\section*{Opacity function and angular distribution: comments in the margin}

\noindent\textbf{The line under comment.} In a reaction $A+BC\to AB+C$, let $b$ be the impact parameter and $P(b)$ the opacity function, that is, the probability of reaction at $b$ averaged over the orientations of $BC$. The reaction cross section is
\begin{equation}
\sigma = 2\pi\int_0^\infty b\,P(b)\,db .
\label{sigma}
\end{equation}
Let $\theta$ be the angle, in the centre-of-mass frame, between the velocity of the incoming $A$ and the velocity of the outgoing $AB$. Two premises define the optical model used here. First, $AB$ leaves in the direction into which $A$ would bounce from a hard sphere of contact distance $d$. Second, $P(b)=0$ for $b>d$. Then the reactive differential cross section, per unit solid angle, is
\begin{equation}
I(\theta)=\frac{d^2}{4}\,P\!\left(d\cos\frac{\theta}{2}\right),
\label{main}
\end{equation}
and if $P$ vanishes beyond some $b_{\max}\le d$, the products are confined to
\begin{equation}
\theta\ \ge\ \theta_{\min}=2\arccos\frac{b_{\max}}{d}.
\label{cut}
\end{equation}

\subsection*{Comment 1, beside ``$b=d\cos(\theta/2)$'': where the half angle comes from}

\paragraph{Problem 1.} Derive the hard-sphere relation between $b$ and $\theta$ from the reflection of the velocity. Does the speed of the products enter?

\paragraph{Solution 1.} The relative motion is that of one particle of reduced mass $\mu$ moving towards a fixed sphere of radius $d$. Let $\mathbf u$ be the unit vector of the incoming velocity and $\mathbf n$ the outward normal at the point of contact. If $\alpha$ is the angle between $\mathbf n$ and $-\mathbf u$, the geometry of the straight approach gives $\sin\alpha=b/d$. A smooth, elastic sphere reverses the normal component and keeps the tangential one:
\begin{equation}
\mathbf u'=\mathbf u-2(\mathbf u\cdot\mathbf n)\,\mathbf n .
\end{equation}
Since $\mathbf u\cdot\mathbf n=-\cos\alpha$, the cosine of the deflection is
\begin{equation}
\cos\theta=\mathbf u\cdot\mathbf u'=1-2\cos^2\alpha=\frac{2b^2}{d^2}-1 .
\label{cosine}
\end{equation}
With $1+\cos\theta=2\cos^2(\theta/2)$ this becomes $b=d\cos(\theta/2)$. A head-on collision, $b=0$, sends the particle back to $\theta=\pi$; a grazing one, $b=d$, leaves it at $\theta=0$.

For the reaction, the first premise carries this direction over to $AB$. It says nothing about speed. The energy balance may therefore make the products faster or slower than the reagents without changing $I(\theta)$, which counts directions.

\subsection*{Comment 2, beside ``$d^2/4$'': the Jacobian and its sign}

\paragraph{Problem 2.} Obtain equation (\ref{main}) from equation (\ref{sigma}). Explain why a modulus is needed and why $\sin\theta$ disappears.

\paragraph{Solution 2.} Collisions with impact parameters between $b$ and $b+db$ cross a ring of area $2\pi b\,db$, and the part that reacts is $2\pi b\,P(b)\,db$. These products leave in a ring of directions of solid angle $2\pi\sin\theta\,|d\theta|$. The modulus is needed because $\theta$ falls as $b$ grows, while both the area and the solid angle are positive. Each $\theta$ between $0$ and $\pi$ belongs to one $b$, so there is one term and no sum over branches:
\begin{equation}
I(\theta)=\frac{b}{\sin\theta}\left|\frac{db}{d\theta}\right|P(b).
\label{jac}
\end{equation}
From $b=d\cos(\theta/2)$ one has $db/d\theta=-(d/2)\sin(\theta/2)$, and therefore
\begin{equation}
b\left|\frac{db}{d\theta}\right|=\frac{d^2}{2}\cos\frac{\theta}{2}\,\sin\frac{\theta}{2}=\frac{d^2}{4}\sin\theta .
\end{equation}
The factor $\sin\theta$ cancels, and equation (\ref{main}) is left.

Equation (\ref{cosine}) shows the reason for the cancellation. It is linear in $b^2$, so equal target areas $\pi\,d(b^2)$ go into equal solid angles $2\pi\,d(\cos\theta)$. The sphere by itself scatters isotropically, and every departure of $I(\theta)$ from a constant is due to $P$.

\subsection*{Comment 3, beside ``$\sigma$'': is any cross section lost?}

\paragraph{Problem 3.} Show that $I(\theta)$, integrated over all directions, returns $\sigma$. Check it for $P=1-b^2/d^2$. What happens if the second premise is dropped?

\paragraph{Solution 3.} Put $b=d\cos(\theta/2)$ in equation (\ref{sigma}). The limits $b=0$ and $b=d$ become $\theta=\pi$ and $\theta=0$; the minus sign of $db/d\theta$ restores their order:
\begin{equation}
2\pi\int_0^d b\,P(b)\,db=2\pi\int_0^\pi I(\theta)\sin\theta\,d\theta .
\end{equation}
For the trial opacity, equation (\ref{main}) gives $I=(d^2/4)\sin^2(\theta/2)$. The two sides are
\begin{equation}
2\pi\int_0^d b\left(1-\frac{b^2}{d^2}\right)db=\frac{\pi d^2}{2},
\qquad
\frac{2\pi d^2}{4}\int_0^\pi\sin^2\frac{\theta}{2}\,\sin\theta\,d\theta=\frac{\pi d^2}{2}.
\end{equation}

If $P$ did not vanish beyond $d$, those collisions would need $\cos(\theta/2)>1$, which no real angle satisfies. The angular integral would then fall short of $\sigma$ by $2\pi\int_d^\infty bP\,db$. The second premise closes this gap.

\subsection*{Comment 4, beside ``$\theta\ge\theta_{\min}$'': which way the inequality points}

\paragraph{Problem 4.} Derive equation (\ref{cut}). For $P=p$ up to $b_{\max}$ and zero beyond, find what a smaller $b_{\max}$ does to the height and to the width of the angular distribution.

\paragraph{Solution 4.} Products appear at $\theta$ if the impact parameter belonging to that angle lies within the cutoff, $d\cos(\theta/2)\le b_{\max}$. On $0\le\theta\le\pi$ the cosine of the half angle decreases, so taking the arccosine turns the inequality round and gives $\theta\ge 2\arccos(b_{\max}/d)$. An upper bound on $b$ is thus a lower bound on $\theta$. Whether the end point itself counts does not matter for $\sigma$, since a single angle has no solid angle.

For the step opacity, $I=pd^2/4$ above $\theta_{\min}$ and zero below it. The height does not contain $b_{\max}$. The allowed share of the full solid angle is
\begin{equation}
\frac{1+\cos\theta_{\min}}{2}=\frac{b_{\max}^2}{d^2},
\end{equation}
and multiplying it by $4\pi\,(pd^2/4)$ returns $\sigma=\pi b_{\max}^2p$. A smaller cutoff therefore removes the most forward products and leaves the others as they were. The forward hemisphere is empty once $b_{\max}\le d/\sqrt2$, for then $\theta_{\min}\ge\pi/2$.

\subsection*{Comment 5, beside ``optical'': what is absorbed}

\paragraph{Problem 5.} Suppose that the collisions which do not react bounce from the same sphere. Find their differential cross section $I_{\mathrm{nr}}(\theta)$, and recover $P$ and $d$ from the two angular distributions.

\paragraph{Solution 5.} At impact parameter $b$ the fraction $P(b)$ is taken out of the incoming beam, as light is by an absorbing disc, and $1-P(b)$ remains. The Jacobian of Problem 2 applies to this remainder unchanged:
\begin{equation}
I_{\mathrm{nr}}(\theta)=\frac{d^2}{4}\left[1-P\!\left(d\cos\frac{\theta}{2}\right)\right].
\end{equation}
The sum $I+I_{\mathrm{nr}}=d^2/4$ is the same at every angle, so
\begin{equation}
d=2\sqrt{I+I_{\mathrm{nr}}},\qquad
P\!\left(d\cos\frac{\theta}{2}\right)=\frac{I(\theta)}{I(\theta)+I_{\mathrm{nr}}(\theta)} .
\label{inverse}
\end{equation}
A common unknown scale factor in both distributions cancels from $P$ but not from $d$. With relative intensities one thus obtains $P$ as a function of $b/d$; absolute ones are needed to put a length on the axis.

\subsection*{Comment 6, beside ``$P(b)$'': an opacity from a barrier}

\paragraph{Problem 6.} Let $BC$ be a homonuclear molecule with random orientation, not turning during the approach, and let no force act before contact. Reaction occurs if the kinetic energy along the line of centres reaches the barrier
\begin{equation}
V(\gamma)=E_0+E_1\,(1-|\cos\gamma|),
\end{equation}
where $\gamma$ is the angle between the molecular axis and the line of centres. For a relative translational energy $E$ with $E_0<E\le E_0+E_1$, find $P(b)$, $\theta_{\min}$, $I(\theta)$ and $\sigma$.

\paragraph{Solution 6.} The velocity component along the line of centres is the full speed times $\cos\alpha$. Its energy is
\begin{equation}
E\cos^2\alpha=E\left(1-\frac{b^2}{d^2}\right)=E\sin^2\frac{\theta}{2}.
\end{equation}
For random orientation $|\cos\gamma|$ is uniformly distributed between 0 and 1. The reacting fraction is the part of this interval where $V$ does not exceed the available energy:
\begin{equation}
P(b)=\frac{1}{E_1}\left[E\left(1-\frac{b^2}{d^2}\right)-E_0\right],
\qquad b\le b_{\max}=d\sqrt{1-\frac{E_0}{E}} ,
\label{pbar}
\end{equation}
and zero beyond. The condition $E\le E_0+E_1$ keeps $P\le1$ down to $b=0$. Equation (\ref{cut}) now reads $\sin^2(\theta_{\min}/2)=E_0/E$, or $\cos\theta_{\min}=1-2E_0/E$. Inserting equation (\ref{pbar}) in equation (\ref{main}) gives, for $\theta\ge\theta_{\min}$,
\begin{equation}
I(\theta)=\frac{d^2}{4E_1}\left(E\sin^2\frac{\theta}{2}-E_0\right)
=\frac{d^2E}{8E_1}\,(\cos\theta_{\min}-\cos\theta).
\label{linear}
\end{equation}
The distribution is a straight line in $\cos\theta$, highest at $\theta=\pi$. Its integral over solid angle is
\begin{equation}
\sigma=\frac{\pi d^2\,(E-E_0)^2}{2\,E\,E_1}.
\label{sigbar}
\end{equation}

A second route checks this. At fixed $\gamma$ the reactive target is a disc of area $\pi d^2[1-V(\gamma)/E]$ as long as $V(\gamma)\le E$. Averaging the disc over $|\cos\gamma|$, from $1-(E-E_0)/E_1$ to 1, gives equation (\ref{sigbar}) again, without any use of the scattering angle.

The mean of $\cos\theta$ over the products follows from the straight line in equation (\ref{linear}):
\begin{equation}
\langle\cos\theta\rangle=-1+\frac{1+\cos\theta_{\min}}{3}=-1+\frac{2}{3}\left(1-\frac{E_0}{E}\right).
\label{mean}
\end{equation}

\subsection*{Comment 7, beside the worked case: O + H$_2$ at fixed energy}

\paragraph{Problem 7.} In a model process plasma, an O atom meets H$_2$ with a relative translational energy of 0.6~eV and may form OH + H. Take as assumed parameters $d=$ 1.6~\AA, $E_0=$ 0.45~eV and $E_1=$ 1.0~eV. Where does OH go, how large is $\sigma$, and what rate constant belongs to this one energy? The masses are 15.995~amu for O and 2.016~amu for H$_2$.

\paragraph{Solution 7.} The energy lies between $E_0$ and $E_0+E_1$, so the formulas of Problem 6 apply. The cutoff is
\[
b_{\max}=d\sqrt{1-E_0/E},
\]
which equals 0.800~\AA. By equation (\ref{cut}), OH is confined to angles of at least 120.0$^\circ$. This is beyond a right angle: in the model all OH recoils into the hemisphere from which the O atom came.

A head-on collision reacts with probability $P(0)=(E-E_0)/E_1$, which is 0.150. The backward differential cross section $I(\pi)=(d^2/4)P(0)$ is then 0.0960~\AA$^2$ per steradian. At half the cutoff, $b=b_{\max}/2$, the angle is 151.0$^\circ$ and the opacity has dropped to 0.113, three quarters of $P(0)$. At $b_{\max}$ it reaches zero, so the distribution ends at $\theta_{\min}$ without a step. Equation (\ref{mean}) gives a mean cosine of −0.833.

The reaction cross section from equation (\ref{sigbar}) is 0.151~\AA$^2$. For a single relative speed $v$ the rate constant is the volume swept per unit time by this area:
\begin{equation}
k(E)=v\,\sigma(E),\qquad v=\sqrt{\frac{2E}{\mu}},\qquad
\mu=\frac{m_{\mathrm O}\,m_{\mathrm{H_2}}}{m_{\mathrm O}+m_{\mathrm{H_2}}} .
\end{equation}
The reduced mass is 1.79~amu and the speed 8.04~km/s, so $k(E)$ is 1.21 × 10⁻¹¹~cm$^3$\,s$^{-1}$. A distribution of relative speeds would require the average of $v\,\sigma$ over that distribution.

The angular limit depends on $E_0/E$ alone. The contact distance $d$ scales $I$ and $\sigma$ by $d^2$, and $E_1$ divides both; neither moves $\theta_{\min}$. Within the model, the edge of the OH distribution therefore measures the lowest barrier, $E_0=E\sin^2(\theta_{\min}/2)$, and the height measures $d^2/E_1$.

The plot below shows $I(\theta)$ for four collision energies, with $d=$ 1.6~\AA, $E_0=$ 0.45~eV and $E_1=$ 1.0~eV held fixed. As $E$ rises, the edge $\theta_{\min}$ moves to smaller angles and the differential cross section at $\theta=\pi$ grows. At every energy shown, the distribution starts from zero at its edge and is highest in the backward direction.

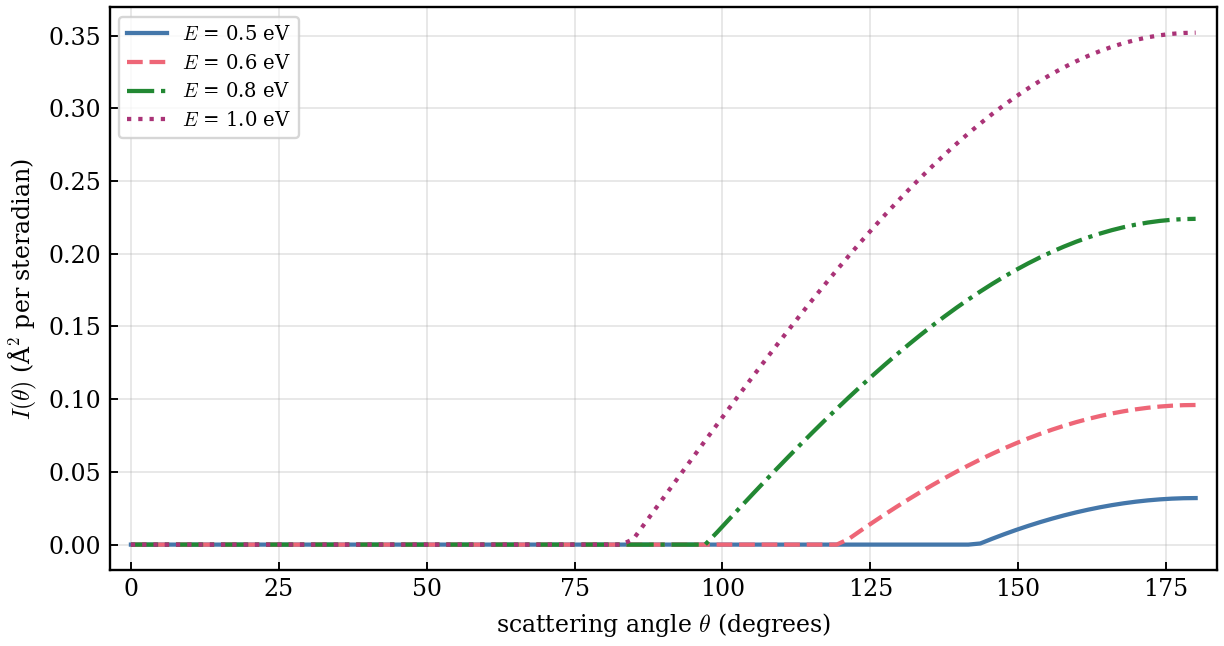

